Ag⁺ entering a spin-on silica film from a constant-concentration source

PROBLEM

A silver electrode lies on a model spin-on silica film of thickness L = 150 nm. The film is free of silver ions at time t = 0. From then on the silver side is held at a potential V = 1.5 V above the counter electrode, at a temperature T = 423 K. Depth x is measured from the silver interface into the film, so that the electric field E and the drift of Ag⁺ both point toward +x.

The following parameters of the model are assumed:

• diffusion coefficient of Ag⁺ in the film: D = 10⁻¹⁶ cm²/s
• ion concentration held just inside the film at x = 0: C₀ = 10¹⁵ cm⁻³
• relative permittivity of the film: ε_r = 3

The premises are these. D is the same at every depth and time. The ions neither react nor get trapped. Drift is linear in the field, and the field is uniform, E = V/L. The counter electrode removes every ion that reaches it, so C = 0 at x = L.

(a) Derive the concentration C(x, t) for a film thick enough to be treated as a half-space.
(b) Find the drift velocity v and the profile after t = 18000 s, at depths of 25, 50, 75 and 100 nm.
(c) Find the time t₁ at which the concentration at a depth of 100 nm reaches C/C₀ = 0.01. Compare it with the times that drift alone and diffusion alone would give.
(d) Check the half-space and the uniform field up to the time t₁.

SOLUTION

(a) The profile

Step 1: the transport equation. The ion flux toward +x is the sum of diffusion and drift:

J = −D ∂C/∂x + vC

Ions are conserved, so ∂C/∂t = −∂J/∂x. With D and v constant this gives

∂C/∂t = D ∂²C/∂x² − v ∂C/∂x

The conditions are C(0, t) = C₀ for t > 0, C(x, 0) = 0 for x > 0, and C → 0 as x → ∞.

The drift velocity follows from D. In thermal equilibrium between blocking contacts, J = 0, and a singly charged ion in a uniform field has the Boltzmann distribution C ∝ exp(qEx/kT). Here q is the elementary charge and k the Boltzmann constant. Inserting this distribution into J = 0 gives

v = qED/(kT)

The ratio λ = D/v = kT/(qE) is a length that does not contain D.

Step 2: remove the drift term. Write

C(x, t) = u(x, t) exp(vx/(2D) − v²t/(4D))

After division by the exponential factor, the left side of the transport equation becomes

∂u/∂t − v²u/(4D)

and the right side becomes

D ∂²u/∂x² + v ∂u/∂x + v²u/(4D) − v ∂u/∂x − v²u/(2D) = D ∂²u/∂x² − v²u/(4D)

The first-derivative terms cancel, and the terms in v²u are equal on both sides. What remains is pure diffusion, ∂u/∂t = D ∂²u/∂x². The film is still clean at the start, u(x, 0) = 0. The price is a boundary value that grows with time:

u(0, t) = C₀ exp(v²t/(4D))

Step 3: respond to a changing boundary value. For a unit step at the boundary, the half-space solution of the diffusion equation is

S(x, t) = erfc(x/(2√(Dt)))

It equals 1 at x = 0 and tends to 0 as t → 0 at any x > 0. Its time derivative is

h(x, t) = ∂S/∂t = x/(2√(πD) t^(3/2)) · exp(−x²/(4Dt))

and D ∂²S/∂x² gives the same expression, so S does satisfy the diffusion equation.

The equation is linear. A boundary value g(t) can therefore be built from an initial step g(0) and later steps g′(s) ds, each followed by its own response S(x, t − s). Integration by parts turns this sum into

u(x, t) = ∫₀ᵗ g(t − τ) h(x, τ) dτ

Insert g(t) = C₀ exp(v²t/(4D)) and return from u to C. The factors exp(±v²t/(4D)) cancel, and the remaining exponents combine into a square:

C(x, t)/C₀ = ∫₀ᵗ x/(2√(πD) τ^(3/2)) · exp(−(x − vτ)²/(4Dτ)) dτ

The integrand is positive, so the concentration at each depth x > 0 rises with time. Part (d) uses this fact.

Step 4: do the integral. Define

a = (x − vτ)/(2√(Dτ)),  b = (x + vτ)/(2√(Dτ))

Their squares differ by b² − a² = vx/D, hence exp(vx/D) exp(−b²) = exp(−a²). Differentiation with respect to τ then gives

d/dτ [erfc(a)] = (x + vτ) exp(−a²)/(2√(πD) τ^(3/2))

d/dτ [exp(vx/D) erfc(b)] = (x − vτ) exp(−a²)/(2√(πD) τ^(3/2))

Half the sum of these two lines is the integrand of Step 3. Both bracketed functions vanish as τ → 0 at x > 0, so the lower limit contributes nothing. The result is

C(x, t)/C₀ = ½ [ erfc((x − vt)/(2√(Dt))) + exp(vx/D) erfc((x + vt)/(2√(Dt))) ]

At x = 0 the bracket is erfc(−z) + erfc(z) = 2 with z = v√t/(2√D), so C = C₀ as required. At v = 0 the two terms are equal and the result returns to C/C₀ = erfc(x/(2√(Dt))).

(b) Drift velocity and profile

The field is

E = V/L = 1.5 V / 150 nm = 1.00 × 10⁵ V/cm

The thermal voltage is kT/q = 36.5 mV, and therefore

λ = (kT/q)/E = 3.65 nm

v = D/λ = 0.0100 nm²/s / 3.65 nm = 0.00274 nm/s

After t = 18000 s, which is 5 h, the two lengths in the formula are

vt = 49.4 nm

2√(Dt) = 26.8 nm

At x = 50 nm the arguments are

a = (50 nm − 49.4 nm)/26.8 nm = 0.0231

b = (50 nm + 49.4 nm)/26.8 nm = 3.70

and the exponent is vx/D = x/λ = 13.7. The first term is ½ erfc(a) = 0.487, and the second is ½ exp(x/λ) erfc(b) = 0.0736. Their sum is C/C₀ = 0.561.

The same steps at all four depths give this table:

x (nm) | first term | second term | C/C₀ | C (cm⁻³)
25 | 0.901 | 0.0421 | 0.943 | 9.43 × 10¹⁴
50 | 0.487 | 0.0736 | 0.561 | 5.61 × 10¹⁴
75 | 0.0885 | 0.0239 | 0.112 | 1.12 × 10¹⁴
100 | 0.00382 | 0.00142 | 0.00524 | 5.24 × 10¹²

The second term cannot be dropped here. At x = vt the first term is exactly ½, and the full formula gives

C(vt, t)/C₀ = ½ [1 + exp(v²t/D) erfc(v√(t/D))] = 0.574

The added term is positive, so the depth at which C = C₀/2 lies beyond vt.

For evaluation at large x/λ, the growing exponential and the small erfc can be combined through b² − a² = x/λ:

exp(x/λ) erfc(b) = exp(−a²) · [exp(b²) erfc(b)]

The bracket on the right is the scaled complementary error function. For b > 0 it lies between 0 and 1, which avoids the product of a very large and a very small number.

(c) Time to reach the threshold

Set x = 100 nm and C/C₀ = 0.01 in the result of part (a), with t₁ as the unknown. The left side rises with time, so there is a single root, and it can be found by bracketing:

t₁ = 1.91 × 10⁴ s = 5.30 h

At this time the two lengths are vt₁ = 52.4 nm and 2√(Dt₁) = 27.6 nm.

Drift alone means D → 0 at fixed v. The profile is then a step at x = vt, which arrives at

t_drift = x/v = 100 nm / 0.00274 nm/s = 10.1 h

Diffusion alone means v = 0, and the threshold condition is erfc(y) = 0.01 with y = x/(2√(Dt)). The root is y = 1.82, hence

t_diff = x²/(4Dy²) = 20.9 h

The threshold time t₁ is shorter than both. Drift carries the profile forward, and diffusion spreads its leading edge ahead of the depth vt. An estimate from x/v alone would overstate the time to this threshold by a factor of 1.91.

Drift and diffusion together bring the concentration to the threshold C/C₀ = 0.01 earlier than diffusion alone, and also before the step of drift alone arrives. The figure shows this at the depth x = 100 nm, where C/C₀ is plotted against time on a logarithmic concentration scale, with T = 423 K, E = 1.00 × 10⁵ V/cm and D = 10⁻¹⁶ cm²/s held fixed.

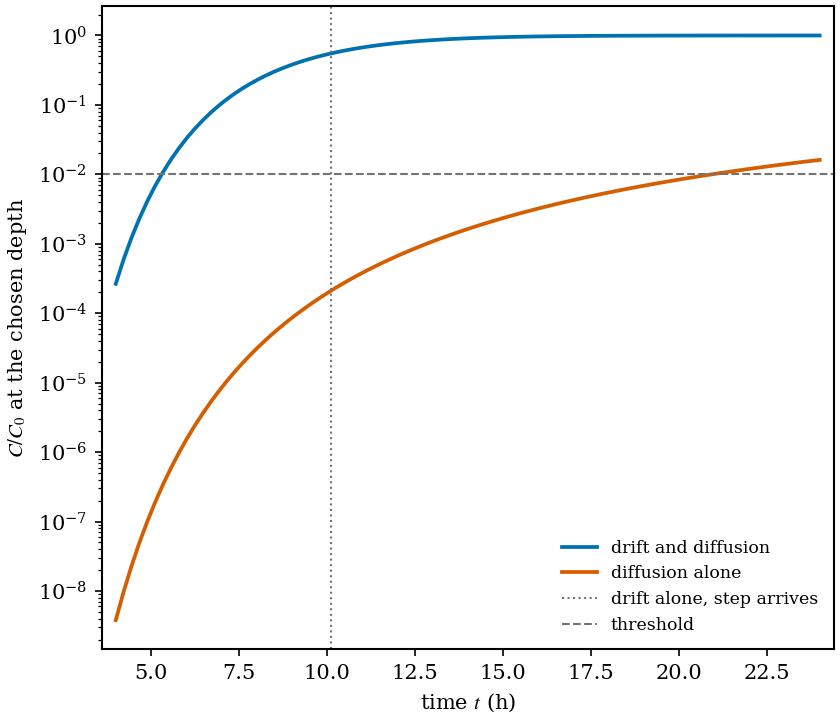

(d) Checks of the premises

The half-space. Let C_film be the solution with C_film = 0 at x = L, and let w = C − C_film. Both concentrations obey the same linear equation, so w does too. It is zero at t = 0 and zero at x = 0, and at x = L it equals C(L, t). By the maximum principle for the drift-diffusion equation, w inside the film lies between zero and the largest boundary value reached so far. Since C(L, t) rises with time, this means

0 ≤ w(x, t) ≤ C(L, t₁) for all t ≤ t₁

The formula gives C(L, t₁)/C₀ = 4.4 × 10⁻⁷. This is less than a thousandth of the threshold 0.01, so the half-space profile serves for parts (b) and (c).

The ion dose. The charge of the ions changes the field, and its size follows from the number N of ions per area that have entered. The flux at the interface is J(0, t) = vC₀ − D ∂C/∂x at x = 0. Differentiating the profile gives, with z = v√t/(2√D),

J(0, t) = C₀ [ (v/2)(1 + erf(z)) + √(D/(πt)) exp(−z²) ]

Integration over time from zero gives

N(t) = C₀ [ vt/2 + (vt/2 + D/v) erf(z) + √(Dt/π) exp(−z²) ]

At t₁, z = 1.90 and the bracket is 56.0 nm. Therefore

N(t₁) = 10¹⁵ cm⁻³ × 5.60 × 10⁻⁶ cm = 5.60 × 10⁹ cm⁻²

The uniform field. Take the ions as the sole space charge in the film. Gauss's law gives ∂E/∂x = qC/(ε_r ε₀), where ε₀ is the vacuum permittivity. The field therefore rises across the film by at most qN/(ε_r ε₀). The applied voltage is fixed, so the deviation of the field from V/L averages to zero over the film and must vanish at some depth. Its magnitude is then nowhere larger than the total rise:

|δE| ≤ qN(t₁)/(ε_r ε₀) = 3380 V/cm

This bound is 3.38 % of the applied field. The charge of the computed profile thus leaves the field uniform to within that fraction.

The bound is proportional to C₀. For the same D, field and time, it equals the whole applied field at C₀ = 2.96 × 10¹⁶ cm⁻³. At that source concentration this check no longer supports a uniform field, and the transport equation has to be solved together with Gauss's law.

USING THE RESULT FOR ANOTHER DIFFUSION COEFFICIENT

With v = D/λ, the profile can be written as

C/C₀ = ½ [ erfc((x − Dt/λ)/(2√(Dt))) + exp(x/λ) erfc((x + Dt/λ)/(2√(Dt))) ]

At fixed temperature and field, λ is fixed, and D and t enter through their product Dt alone. The threshold time is therefore inversely proportional to D. For the depth and threshold of part (c),

Dt₁ = 191 nm²

If D is ten times larger at the same T and E, then t₁ falls to 0.530 h. The dose N(t₁) stays the same, because vt = Dt/λ, D/v = λ and z = √(Dt)/(2λ) are all unchanged. The field check of part (d) therefore carries over without a new calculation.